## Problem

A C₄F₆-derived fluorocarbon film of thickness $h$ covers SiO₂. Ions free bound fluorine inside the film. The freed fluorine diffuses to both faces, and the part that reaches the oxide is available for etching. Find the thickness that delivers most fluorine to the oxide, and the cost of a reduced fluorine content.

**Convention.** $z=0$ is the plasma face and $z=h$ the SiO₂ face. Fluxes are positive towards the SiO₂.

**Model**

- Fluorine is freed at the rate per volume $g(z)=g_0e^{-z/L}$, with $g_0=\sigma\Gamma n_F$ and $n_F=x\,n_C$. Here $x$ is the F/C ratio of the film.
- Freed fluorine has a constant diffusivity $D$ and is not recaptured in the film.
- Both faces are perfect sinks: the free-fluorine concentration $c$ is zero at $z=0$ and $z=h$.
- $L$, $\sigma$, $n_C$ and $D$ do not depend on $x$ or $h$.

**Given**

- Ion flux $\Gamma$ = 10¹⁶ $\mathrm{cm^{-2}\,s^{-1}}$
- Lean film (reduced fluorine content): $x$ = 0.8
- Rich film, with the F/C ratio of the C₄F₆ molecule: $x$ = 1.5
- Time since the ions were switched on: $t$ = 20 ms, with no free fluorine at the start

**Assumed model parameters**

- Decay length of the defluorination rate $L$ = 2 nm
- Defluorination cross-section per bound F atom $\sigma$ = 10⁻¹⁶ $\mathrm{cm^2}$
- Carbon density of the film $n_C$ = 4 × 10²² $\mathrm{cm^{-3}}$
- Diffusivity of freed fluorine $D$ = 10⁻¹⁰ $\mathrm{cm^2\,s^{-1}}$

**Tasks**

1. Derive the fluorine flux $J$ into the SiO₂.
2. Find the optimum thickness $h^*$ and the flux there for the lean film.
3. Compare with lean films of 1 nm and 6 nm.
4. Find how the freed fluorine divides between the two faces at $h^*$.
5. Find the thicknesses at which the rich film delivers no more than the lean film does at its optimum.
6. Check the use of a steady profile and of undepleted bound fluorine at time $t$.

## Solution

### 1. Flux into the oxide

Steady diffusion with a source:

$$D\,\frac{d^2c}{dz^2}=-g_0e^{-z/L},\qquad c(0)=c(h)=0 .$$

Integrate twice and fix the two constants at the faces:

$$c(z)=\frac{g_0L^2}{D}\left[1-e^{-z/L}-\frac{z}{h}\left(1-e^{-h/L}\right)\right].$$

The flux into the SiO₂ is $J=-D\,c'(h)$:

$$J=g_0L^2\left[\frac{1-e^{-h/L}}{h}-\frac{e^{-h/L}}{L}\right]
=\frac{g_0L^2}{h}\left[1-\left(1+\frac hL\right)e^{-h/L}\right].$$

With $u=h/L$:

$$J=g_0L\,f(u),\qquad f(u)=\frac{1-(1+u)e^{-u}}{u}.$$

Units: $g_0L$ is $\mathrm{cm^{-3}\,s^{-1}}\times\mathrm{cm}=\mathrm{cm^{-2}\,s^{-1}}$, and $f$ is a pure number. $D$ cancels.

Limits:

- $u\to0$: $f\to u/2$, so $J\to g_0h/2$. A thin film contains little fluorine to free.
- $u\to\infty$: $f\to1/u$, so $J\to g_0L^2/h$. In a thick film the fluorine is freed near the plasma face and mostly leaves there.

### 2. Optimum thickness

Differentiate:

$$f'(u)=\frac{e^{-u}}{u^2}\left(1+u+u^2-e^u\right).$$

The stationary point obeys

$$e^{u}=1+u+u^2 .$$

It is the single positive root, because

$$\frac{e^u-1-u-u^2}{u^2}=-\frac12+\frac{u}{3!}+\frac{u^2}{4!}+\dots$$

rises steadily from $-1/2$ without bound. Hence $f'$ changes sign once, from plus to minus, and the root is the global maximum:

$u^*$ = 1.793

$h^*=u^*L$ = 1.793 × 2 nm = 3.59 nm

At the root, $1-(1+u^*)e^{-u^*}=u^{*2}e^{-u^*}$, so

$$f(u^*)=u^*e^{-u^*},\qquad J^*=g_0h^*e^{-h^*/L}.$$

Numbers for the lean film:

- $n_F=x\,n_C$ = 0.8 × 4 × 10²² $\mathrm{cm^{-3}}$ = 3.20 × 10²² $\mathrm{cm^{-3}}$
- $g_0=\sigma\Gamma n_F$ = 3.20 × 10²² $\mathrm{cm^{-3}\,s^{-1}}$
- $g_0L$ = 6.40 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$
- $f(u^*)$ = 0.298
- $J^*$ = 1.91 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$

### 3. Off the optimum

Insert $u=h/L$ in $J=g_0Lf(u)$. The last column is $J/\Gamma$.

| $h$ (nm) | $u$ | $f(u)$ | $J$ ($\mathrm{cm^{-2}\,s^{-1}}$) | F atoms to SiO₂ per ion |
|---|---|---|---|---|
| 1 | 0.500 | 0.180 | 1.15 × 10¹⁵ | 0.115 |
| 3.59 | 1.79 | 0.298 | 1.91 × 10¹⁵ | 0.191 |
| 6 | 3 | 0.267 | 1.71 × 10¹⁵ | 0.171 |

The thinner film delivers 60.5 % of the maximum, the thicker one 89.5 %.

### 4. Division between the faces

All fluorine freed in the film leaves through one face or the other. The total is

$$\int_0^h g_0e^{-z/L}\,dz=g_0L\left(1-e^{-u}\right).$$

The share that reaches the SiO₂ at the optimum is

$$\frac{u^*e^{-u^*}}{1-e^{-u^*}}=\frac{u^*}{e^{u^*}-1}=\frac{u^*}{u^*+u^{*2}}=\frac1{1+u^*}.$$

This equals 35.8 %. The plasma face receives $u^*$ times the flux into the oxide:

$u^*J^*$ = 3.43 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$

### 5. Lean against rich film

In this model $x$ enters through $g_0$ alone. Reduced fluorine content therefore leaves $h^*$ unchanged and scales $J$ at every thickness by

$x_\text{lean}/x_\text{rich}$ = 0.8/1.5 = 0.533

The rich film equals the lean optimum where

$$f(u)=\frac{x_\text{lean}}{x_\text{rich}}\,u^*e^{-u^*}.$$

The right side is 0.159. Since $f$ rises from 0 to its maximum and then falls towards 0, there are two roots:

- $u_1$ = 0.419, $h_1=u_1L$ = 0.837 nm
- $u_2$ = 6.19, $h_2=u_2L$ = 12.4 nm

For $h\le h_1$ or $h\ge h_2$ the rich film delivers no more than the lean film at $h^*$. Between the two thicknesses it delivers more.

Thickness $h$ is varied in the plot of the flux $J$ for the lean film ($x$ = 0.8) and the rich film ($x$ = 1.5), with $\Gamma$ = 10¹⁶ $\mathrm{cm^{-2}\,s^{-1}}$, $L$ = 2 nm, $\sigma$ = 10⁻¹⁶ $\mathrm{cm^2}$ and $n_C$ = 4 × 10²² $\mathrm{cm^{-3}}$ held fixed. Both curves peak at the same $h^*$, and the rich film's curve crosses the level $J^*$ of the lean optimum at $h_1$ and $h_2$.

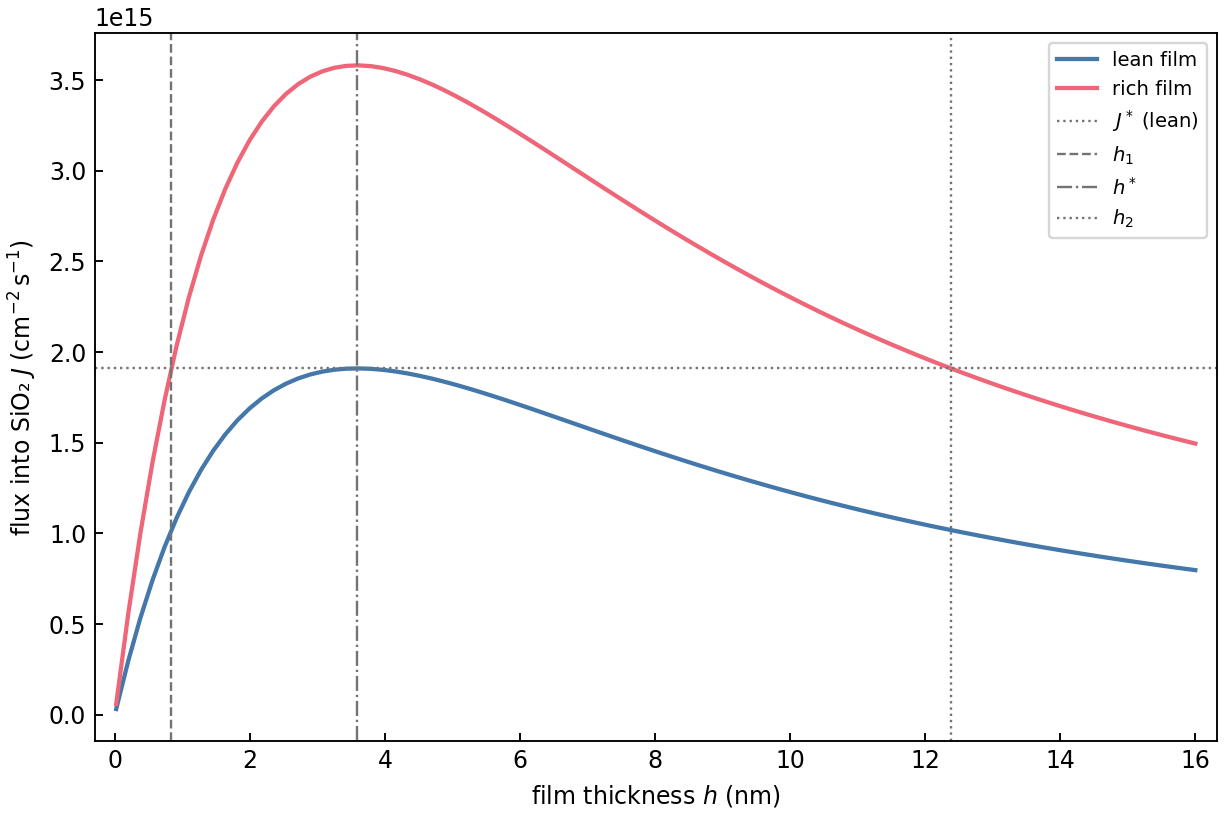

### 6. Check of the time

**Steady profile.** The deviation from it is a sum of modes $\sin(n\pi z/h)$, which decay at the rates $n^2\pi^2D/h^2$. The slowest has the time constant $\tau=h^2/(\pi^2D)$. The thickest film above is $h_2$:

$\tau$ = 1.55 ms

At $t$ = 20 ms the slowest mode has fallen to $e^{-t/\tau}$ = 2.6 × 10⁻⁶ of its initial amplitude.

**Bound fluorine.** Depletion is fastest at $z=0$, where $n_F$ falls as $e^{-\sigma\Gamma t}$. The loss there is $1-e^{-\sigma\Gamma t}$ = 2.0 %, and it is smaller at every greater depth.

**Result.** For the model film, $h^*$ = 3.59 nm and $J^*$ = 1.91 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$. The optimum thickness is set by $L$; at a given thickness, ion flux and set of film parameters $L$, $\sigma$ and $n_C$, the flux into the oxide is proportional to the F/C ratio $x$.